## Electric Rabi frequency of a donor flip-flop qubit

We model a phosphorus donor in silicon as one electron and one nucleus of spin 1/2, with the electron shared between the donor and a potential well at a nearby interface. An electric field displaces the electron and so changes its contact hyperfine coupling to the nucleus. That coupling contains a term which reverses the two spins together, in opposite directions: a flip-flop. We derive the rate of this electrically driven transition, first for a classical field and then for the quantised field of a superconducting resonator.

### Premises and conventions

The electron has charge $-e$, with $e>0$. The electron spin $\mathbf S$ and the nuclear spin $\mathbf I$ are dimensionless, so the hyperfine constant $A$ is an energy. The Rabi frequency $f_R$ is the frequency at which the population oscillates on resonance: the transition probability is $\sin^2(\pi f_R t)$.

**1. Two orbitals.** The electron is confined to the space spanned by two orthonormal orbitals, $|D\rangle$ at the donor and $|W\rangle$ in the interface well. They are chosen to diagonalise, within this space, the coordinate $x$ that points from the well to the donor. Their centres are a distance $d$ apart, and with the origin midway between them

$$
\hat x=\frac d2\big(|D\rangle\langle D|-|W\rangle\langle W|\big). \tag{1}
$$

**2. Charge degeneracy.** A static bias makes the two orbital energies equal, hyperfine energy not counted. Tunnelling then opens a charge gap $E_c>0$:

$$
H_{\rm orb}=-\frac{E_c}{2}\big(|D\rangle\langle W|+|W\rangle\langle D|\big). \tag{2}
$$

**3. Zeeman energy.** A static magnetic field $B$ defines the $z$ axis of both spins. The $g$ factors are isotropic and the same in both orbitals, and the model has no spin–orbit coupling:

$$
H_Z=g_e\mu_B B\,S_z-g_n\mu_N B\,I_z. \tag{3}
$$

The flip-flop energy is defined as $E_f=(g_e\mu_B+g_n\mu_N)B$ and is taken positive.

**4. Contact hyperfine coupling.** The coupling has strength $A>0$ in the donor orbital and vanishes in the well:

$$
H_{\rm hf}=A\,|D\rangle\langle D|\;\mathbf S\cdot\mathbf I. \tag{4}
$$

**5. Drive.** A uniform electric field $F\cos\omega t$ along $x$, of amplitude $F>0$, adds the potential energy $eF\hat x\cos\omega t$. There is no oscillating magnetic field and no dissipation.

**6. Weak coupling.** With $\Delta$ the smallest of $E_c$, $E_f$ and $|E_c-E_f|$, we require

$$
\eta_A=\frac{A}{4\Delta}\ll1,\qquad \eta_F=\frac{eFd}{4\Delta}\ll1. \tag{5}
$$

The photon energy $\hbar\omega$ is close to $E_f$. The gap $E_c$ is also taken to lie away from $2E_f,3E_f,\dots$, so that no multiphoton transition to the excited orbital is resonant.

### Reduction to four states

The eigenstates of (2) are

$$
|\mathrm g\rangle=\frac{|D\rangle+|W\rangle}{\sqrt2},\qquad |\mathrm e\rangle=\frac{|D\rangle-|W\rangle}{\sqrt2},
$$

with energies $-E_c/2$ and $+E_c/2$. Define the orbital Pauli operators $\tau_z=|\mathrm e\rangle\langle \mathrm e|-|\mathrm g\rangle\langle \mathrm g|$ and $\tau_x=|\mathrm e\rangle\langle \mathrm g|+|\mathrm g\rangle\langle \mathrm e|$. Substitution gives $\tau_x=|D\rangle\langle D|-|W\rangle\langle W|$, and therefore

$$
H_{\rm orb}=\frac{E_c}{2}\tau_z,\qquad \hat x=\frac d2\tau_x,\qquad |D\rangle\langle D|=\frac{1+\tau_x}{2}. \tag{6}
$$

The same operator $\tau_x$ thus appears in the dipole moment and in the hyperfine coupling.

For the spins, write

$$
\mathbf S\cdot\mathbf I=S_zI_z+\tfrac12\,(S_+I_-+S_-I_+).
$$

Each term commutes with $S_z+I_z$, as do the Zeeman energy and the orbital operators. The total projection is therefore conserved, with or without the drive, and the two states with parallel spins decouple from the two with antiparallel spins. The latter form the qubit:

$$
|0\rangle=|\downarrow\Uparrow\rangle,\qquad |1\rangle=|\uparrow\Downarrow\rangle,
$$

where the single arrow is the electron and the double arrow the nucleus. By (3) their Zeeman energies are $-E_f/2$ and $+E_f/2$. In both states $S_zI_z=-1/4$, and $S_+I_-+S_-I_+$ interchanges them with unit amplitude. With $s_z=|1\rangle\langle1|-|0\rangle\langle0|$ and $s_x=|1\rangle\langle0|+|0\rangle\langle1|$,

$$
H_Z=\frac{E_f}{2}s_z,\qquad \mathbf S\cdot\mathbf I=-\frac14+\frac12 s_x. \tag{7}
$$

Inserting (6) and (7) in (4) gives $H_{\rm hf}=\tfrac A2(1+\tau_x)(\tfrac12s_x-\tfrac14)$. We multiply out and drop the constant $-A/8$. The Hamiltonian of the four remaining states is

$$
H(t)=H_0+V+u\,\tau_x\cos\omega t,\qquad u=\frac{eFd}{2}, \tag{8}
$$

with

$$
H_0=\frac{E_c}{2}\tau_z+\frac{E_f}{2}s_z,\qquad
V=\frac A4 s_x-\frac A8\tau_x+\frac A4\tau_xs_x. \tag{9}
$$

The three terms of $V$ flip the spin label, the orbital label, and both labels, respectively. The drive flips the orbital label and leaves the spins alone. It therefore has no matrix element between $|\mathrm g0\rangle$ and $|\mathrm g1\rangle$, and a transition between them requires the hyperfine term as well.

### The dressed qubit states

The eigenstates $|\mathrm g0\rangle$, $|\mathrm g1\rangle$, $|\mathrm e0\rangle$ and $|\mathrm e1\rangle$ of $H_0$ lie at $0$, $E_f$, $E_c$ and $E_c+E_f$ above its ground level. Any two of them are separated by at least $\Delta$, and no matrix element of $V$ exceeds $A/4$ in magnitude. The condition $\eta_A\ll1$ therefore permits nondegenerate perturbation theory, which gives to first order

$$
|\tilde k\rangle=|k\rangle+\sum_{m\ne k}|m\rangle\,\frac{\langle m|V|k\rangle}{E_k-E_m},
$$

where $E_k$ and $E_m$ are eigenvalues of $H_0$. Each term of $V$ connects a given state to one of the other three. For the two states with the orbital in its ground level,

$$
|\tilde0\rangle=|\mathrm g0\rangle-\frac{A}{4E_f}|\mathrm g1\rangle+\frac{A}{8E_c}|\mathrm e0\rangle-\frac{A}{4(E_c+E_f)}|\mathrm e1\rangle, \tag{10}
$$

$$
|\tilde1\rangle=|\mathrm g1\rangle+\frac{A}{4E_f}|\mathrm g0\rangle+\frac{A}{8E_c}|\mathrm e1\rangle-\frac{A}{4(E_c-E_f)}|\mathrm e0\rangle. \tag{11}
$$

These dressed states are the qubit levels. Since $V$ has no diagonal elements, their energies are unchanged at first order. The second-order shifts, $\sum_{m\ne k}|\langle m|V|k\rangle|^2/(E_k-E_m)$, are

$$
\delta E_0=-\frac{A^2}{16E_f}-\frac{A^2}{64E_c}-\frac{A^2}{16(E_c+E_f)},
$$

$$
\delta E_1=+\frac{A^2}{16E_f}-\frac{A^2}{64E_c}-\frac{A^2}{16(E_c-E_f)}.
$$

The middle terms cancel in the difference, and the qubit splitting to second order in $A$ is

$$
E_q=E_f+\frac{A^2}{8E_f}-\frac{A^2E_f}{8\,(E_c^2-E_f^2)}. \tag{12}
$$

### The transition dipole

The drive acts on the dressed states through $\tau_x$, which has unit matrix elements between $|\mathrm gs\rangle$ and $|\mathrm es\rangle$ for $s=0,1$. In $M=\langle\tilde1|\tau_x|\tilde0\rangle$ two products survive at first order in $A$. The leading term $|\mathrm g0\rangle$ of (10) is connected to the $|\mathrm e0\rangle$ component of (11), and the leading term $|\mathrm g1\rangle$ of (11) is connected to the $|\mathrm e1\rangle$ component of (10). Their sum is

$$
M=-\frac A4\left(\frac1{E_c-E_f}+\frac1{E_c+E_f}\right)=-\frac A4\,\chi(E_f), \tag{13}
$$

where we have introduced

$$
\chi(E)=\frac1{E_c-E}+\frac1{E_c+E}=\frac{2E_c}{E_c^2-E^2}. \tag{14}
$$

The two terms are the two orders in which the interactions can act. In the first, the field excites the orbital and the hyperfine coupling returns it while flipping the spins. In the second, the hyperfine coupling excites the orbital and flips the spins, and the field returns the orbital.

The diagonal elements come from the components $A/8E_c$ in (10) and (11). They are equal at first order:

$$
\langle\tilde0|\tau_x|\tilde0\rangle=\langle\tilde1|\tau_x|\tilde1\rangle=\frac{A}{4E_c}. \tag{15}
$$

There is no correction to $M$ of order $A^2$. Such a term would contain $\tau_x$ once and $V$ twice, and the three factors together would have to flip the spin label and restore the orbital label. The two factors of $V$ must then be its $s_x$ term and its $\tau_x$ term. Their contribution can be evaluated with the $\tau_xs_x$ term removed. In that case $H_0+V$ is the sum of an orbital part and a spin part, its eigenstates are products, and $\tau_x$ cannot connect states with orthogonal spin factors. The contribution vanishes, and the first correction to (13) is of order $A^3$.

### Elimination of the excited orbital

The drive couples each qubit level to the excited orbital with strength $u$, whereas it couples the qubit levels to each other with the smaller strength $u|M|$. Before restricting (8) to the two qubit levels we must therefore find what the stronger coupling does.

At zeroth order in $A$ the orbital moves independently of the spins. Measure energies from $|\mathrm g\rangle$ and write the orbital state as $|\mathrm g\rangle+c(t)|\mathrm e\rangle$. To first order in $u$,

$$
i\hbar\,\dot c=E_c\,c+u\cos\omega t.
$$

We let the field rise over a time long compared with $\hbar/\Delta$, so that the free oscillation at $E_c/\hbar$ is not excited. Splitting the cosine into two exponentials then gives the forced solution

$$
c(t)=-\frac u2\left(\frac{e^{-i\omega t}}{E_c-\hbar\omega}+\frac{e^{i\omega t}}{E_c+\hbar\omega}\right). \tag{16}
$$

At $\hbar\omega=E_f$ it obeys $|c|\le u/\Delta=2\eta_F$. The population that the drive places in the excited orbital is thus of second order in $\eta_F$ and does not grow with time.

This admixture acts back on the ground orbital through the term $u\,c(t)\cos\omega t$, whose time average is the ac Stark shift

$$
\delta E_{\rm S}=-\frac{u^2}{4}\,\chi(\hbar\omega). \tag{17}
$$

The shift is the same for both spin states and leaves the qubit splitting unchanged. Nor is there a shift of order $Au^2$: two factors of the drive restore the orbital label, and a single factor of $V$ then leaves at least one label flipped. A difference between the shifts of the two levels first appears at order $A^2u^2$, which is higher in both small parameters than the coupling $uM$.

Off-diagonal terms of second order in the drive have frequencies $0$ and $\pm2\omega$, so they are not resonant with a splitting close to $\hbar\omega$. The next resonant term is of third order in $u$. To leading order we may therefore project (8) on the two dressed states.

### Rabi oscillation

Let $\tilde s_z$ and $\tilde s_x$ be the Pauli operators of the dressed pair. From (12), (13) and (15), and apart from a constant, the projected Hamiltonian is

$$
H_q=\frac{E_q}{2}\tilde s_z+uM\,\tilde s_x\cos\omega t+\frac{uA}{4E_c}\cos\omega t. \tag{18}
$$

The last term is proportional to the identity and contributes an overall phase, which we remove. Write the state as $b_0e^{i\omega t/2}|\tilde0\rangle+b_1e^{-i\omega t/2}|\tilde1\rangle$ and define the detuning $\delta=E_q-\hbar\omega$. The Schrödinger equation becomes

$$
i\hbar\,\dot b_0=-\frac\delta2\,b_0+\frac{uM}{2}\big(1+e^{-2i\omega t}\big)b_1,
$$

$$
i\hbar\,\dot b_1=+\frac\delta2\,b_1+\frac{uM}{2}\big(1+e^{2i\omega t}\big)b_0.
$$

Equation (14) gives $|\chi(E_f)|\le2/\Delta$, and hence $u|M|\le4\eta_A\eta_F\Delta$. Integrated over time, the terms in $e^{\pm2i\omega t}$ produce oscillating amplitudes of size $u|M|/4\hbar\omega$, which at $\hbar\omega=E_f$ is at most $\eta_A\eta_F$. We drop them, which is the rotating-wave approximation for the qubit. Both terms of $M$ are kept, because both multiply the resonant part of the drive. The same bound on $u|M|$ allows the rise time of the field to be long compared with $\hbar/\Delta$ and yet short compared with $\hbar/u|M|$, so we may treat the amplitude as constant from $t=0$.

The remaining equations have the constant Hamiltonian $K=\tfrac12(\delta\,\tilde s_z+uM\tilde s_x)$. Its square is $\Lambda^2/4$ times the identity, with $\Lambda=\sqrt{\delta^2+u^2M^2}$. Summing the even and odd powers in the exponential series gives

$$
e^{-iKt/\hbar}=\cos\frac{\Lambda t}{2\hbar}-\frac{2iK}{\Lambda}\sin\frac{\Lambda t}{2\hbar}.
$$

A qubit that starts in $|\tilde0\rangle$ is therefore found in $|\tilde1\rangle$ with probability

$$
P(t)=\frac{u^2M^2}{\delta^2+u^2M^2}\,\sin^2\frac{\Lambda t}{2\hbar}. \tag{19}
$$

On resonance, $\hbar\omega=E_q$, this is $\sin^2(\pi f_Rt)$ with $hf_R=u|M|$. Inserting $u=eFd/2$ and (13) gives the result:

$$
\boxed{\;hf_R=\frac{eFd\,A}{4}\,\frac{E_c}{\big|E_c^2-E_f^2\big|}\;} \tag{20}
$$

It holds under premises 1–6, to first order in the drive and first order in the hyperfine coupling. In particular, $A/4$ and $eFd/4$ must be small compared with each of $|E_c-E_f|$, $E_c$ and $E_f$.

### Consequences

**Hyperfine modulation.** From (16), the driven orbital has

$$
\langle\tau_x\rangle=2\,\mathrm{Re}\,c=-u\,\chi(\hbar\omega)\cos\omega t,
$$

so $\chi$ is the linear response function of the charge. The spins see the mean hyperfine constant $A_{\rm eff}=\tfrac A2(1+\langle\tau_x\rangle)$, which by (7) enters their Hamiltonian as $\tfrac12A_{\rm eff}\,s_x$. The oscillating part of this term has amplitude $\tfrac14Au|\chi(\hbar\omega)|$, equal to (20) at $\hbar\omega=E_f$. The Rabi energy is thus half the amplitude with which the field modulates the hyperfine constant.

**Slow drive.** For $E_f\ll E_c$, (20) reduces to $hf_R=eFdA/4E_c$. This limit also follows from statics. In a constant field $F_0$ the orbital ground energy is $-\tfrac12\sqrt{E_c^2+(eF_0d)^2}$, and the Hellmann–Feynman theorem gives $\langle\tau_x\rangle=-eF_0d/\sqrt{E_c^2+(eF_0d)^2}$. The slope of $A_{\rm eff}$ at $F_0=0$ is then $-eAd/2E_c$. Half its magnitude, multiplied by $F$, is $eFdA/4E_c$.

**Charge admixture.** By (11), the weight of $|\mathrm e0\rangle$ in the upper qubit level is $p=A^2/[16(E_c-E_f)^2]$. In terms of this weight, (20) reads

$$
hf_R=eFd\,\sqrt p\;\frac{E_c}{E_c+E_f}. \tag{21}
$$

For $E_c>E_f$ the last factor lies between $1/2$ and $1$, so at given $eFd$ the admixture $\sqrt p$ fixes the Rabi frequency to within a factor of two. Premise 6 requires $p\ll1$, so the pole of (20) at $E_c=E_f$ lies outside the range of the derivation.

### Driving by the vacuum field of a resonator

Now replace the classical field by one lossless mode of a superconducting resonator, modelled as an $LC$ circuit of angular frequency $\omega_r$ and impedance $Z=\sqrt{L/C}=1/\omega_rC$. In the ground state of a harmonic oscillator the capacitor holds half of the zero-point energy $\hbar\omega_r/2$. The root-mean-square voltage therefore satisfies $\tfrac12CU_{\rm vac}^2=\tfrac14\hbar\omega_r$. We take the field at the donor to be the voltage divided by an effective length $\ell$, so that

$$
U_{\rm vac}=\omega_r\sqrt{\frac{\hbar Z}{2}},\qquad F_{\rm vac}=\frac{U_{\rm vac}}{\ell}. \tag{22}
$$

The field operator is $F_{\rm vac}(a+a^\dagger)$, where $a$ annihilates a photon, and (8) is replaced by

$$
H=H_0+V+\hbar\omega_r\,a^\dagger a+\lambda\,\tau_x(a+a^\dagger),\qquad \lambda=\frac{eF_{\rm vac}d}{2}. \tag{23}
$$

For $\hbar\omega_r$ close to $E_f$, the states $|\mathrm g1;n\rangle$ and $|\mathrm g0;n+1\rangle$ are nearly degenerate, the last label being the photon number. No term of (23) connects them directly, so we apply second-order degenerate perturbation theory. Two intermediate states link them: $|\mathrm e0;n\rangle$, at an energy $E_c-E_f$ relative to the pair, and $|\mathrm e1;n+1\rangle$, at $E_c+E_f$. Each path contains one hyperfine element $A/4$ and one photon element $\lambda\sqrt{n+1}$. The effective coupling is

$$
-\frac A4\,\lambda\sqrt{n+1}\left(\frac1{E_c-E_f}+\frac1{E_c+E_f}\right)=\lambda M\sqrt{n+1}. \tag{24}
$$

At the same order the diagonal elements acquire the hyperfine shifts contained in (12). A state with $n$ photons is also shifted, through virtual absorption and emission of a photon by the orbital, by

$$
-\lambda^2\left(\frac{n}{E_c-\hbar\omega_r}+\frac{n+1}{E_c+\hbar\omega_r}\right).
$$

Each added photon thus costs $\hbar\omega_r-\lambda^2\chi(\hbar\omega_r)$. The two members of the pair differ by one photon, so to this order they are resonant when

$$
\hbar\omega_r=E_q+\lambda^2\chi(E_f). \tag{25}
$$

The pair is then a two-level system of the form $K$, with $uM/2$ replaced by $\lambda M\sqrt{n+1}$. Its population oscillates at the frequency (20), evaluated for the equivalent amplitude

$$
F=2F_{\rm vac}\sqrt{n+1}, \tag{26}
$$

and this amplitude must satisfy (5). The factor 2 arises because $F\cos\omega t$ assigns $F/2$ to each of its two exponentials, whereas the field operator assigns $F_{\rm vac}$ to each of $a$ and $a^\dagger$.

For $n=0$, an excited qubit exchanges one quantum with an initially empty resonator at the vacuum Rabi frequency

$$
hf_{\rm vac}=2\lambda|M|=\frac{eF_{\rm vac}d\,A}{2}\,\frac{E_c}{\big|E_c^2-E_f^2\big|}. \tag{27}
$$

The energy $hf_{\rm vac}$ is also the splitting of the two eigenstates formed from the resonant pair.

### Numerical illustration

Consider the model phosphorus donor coupled to a resonator with the following parameters. All six are assumed, and the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Hyperfine constant $A/h$ | 100 MHz |
| Flip-flop energy $E_f/h$ | 10 GHz |
| Charge gap $E_c/h$ | 11 GHz |
| Displacement $d$ | 15 nm |
| Resonator impedance $Z$ | 50 Ω |
| Effective length $\ell$ | 100 nm |

We evaluate (22) at $\hbar\omega_r=E_f$, since the shifts in (25) change $F_{\rm vac}$ at higher order. This gives a vacuum voltage of 3.23 × 10⁻⁶ V and a vacuum field of 32.3 V/m. The coupling of the charge to the resonator, $\lambda/h$, is 58.5 MHz.

By (26) with $n=0$, the equivalent classical amplitude is 64.5 V/m. The smallest energy interval is $\Delta=E_c-E_f$, and the expansion parameters in (5) are $\eta_A$ = 0.0250 and $\eta_F$ = 0.0585, both below one tenth. Equation (13) gives $|M|$ = 0.0262, and the weight of the excited orbital in (21) is $p$ = 6.25 × 10⁻⁴. The path through $|\mathrm e1\rangle$ supplies the fraction $(E_c-E_f)/2E_c$ of $M$, which is 4.55 per cent.

Equation (27) now gives

$f_{\rm vac}$ = 3.06 MHz.

An excited qubit hands its quantum to the empty resonator in a time $1/2f_{\rm vac}$ = 163 ns.

The hyperfine terms in (12) lower the qubit frequency by 0.470 MHz, and the charge lowers the resonator frequency by 3.59 MHz. By (25), resonance requires a bare resonator frequency $\omega_r/2\pi$ of 10.0031 GHz. Setting $\hbar\omega_r=E_f$ instead would leave a detuning $\delta/h$ of 3.12 MHz, and by (19) the largest transfer probability would fall to 0.49.

Finally, we diagonalise (23) numerically at the resonance (25), with the same $\lambda$, all four donor states and up to four photons. This uses neither the expansion in $A$ and $\lambda$ nor the rotating-wave approximation. The splitting of the resonant pair, divided by $h$, is 3.06 MHz, which differs from the value given by (27) by 0.27 per cent.

The vacuum Rabi frequency climbs steeply as the charge gap comes down towards $E_f/h$ = 10 GHz. The figure shows (27) and the numerical splitting against $E_c/h$, with the other five parameters as in the table, $\lambda$ held fixed and the resonator retuned to (25) at each gap. The two curves nearly coincide to the right of the line where $\eta_F$ reaches one tenth; to its left premise 6 gradually fails, and (27) overestimates the splitting.

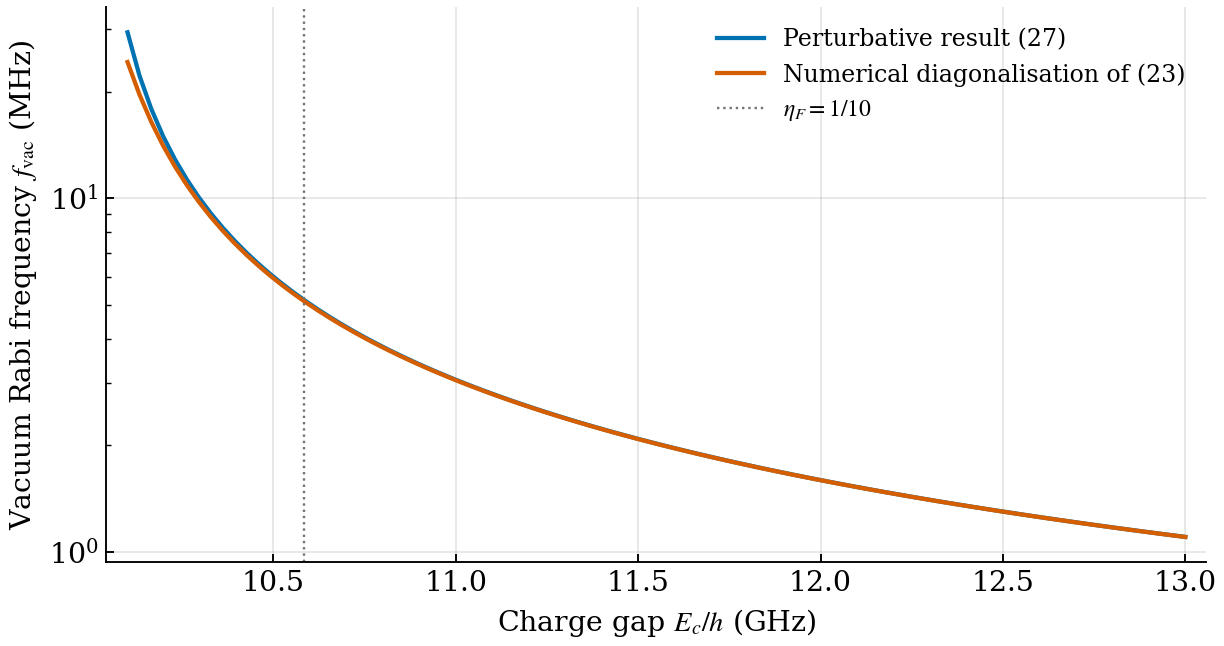

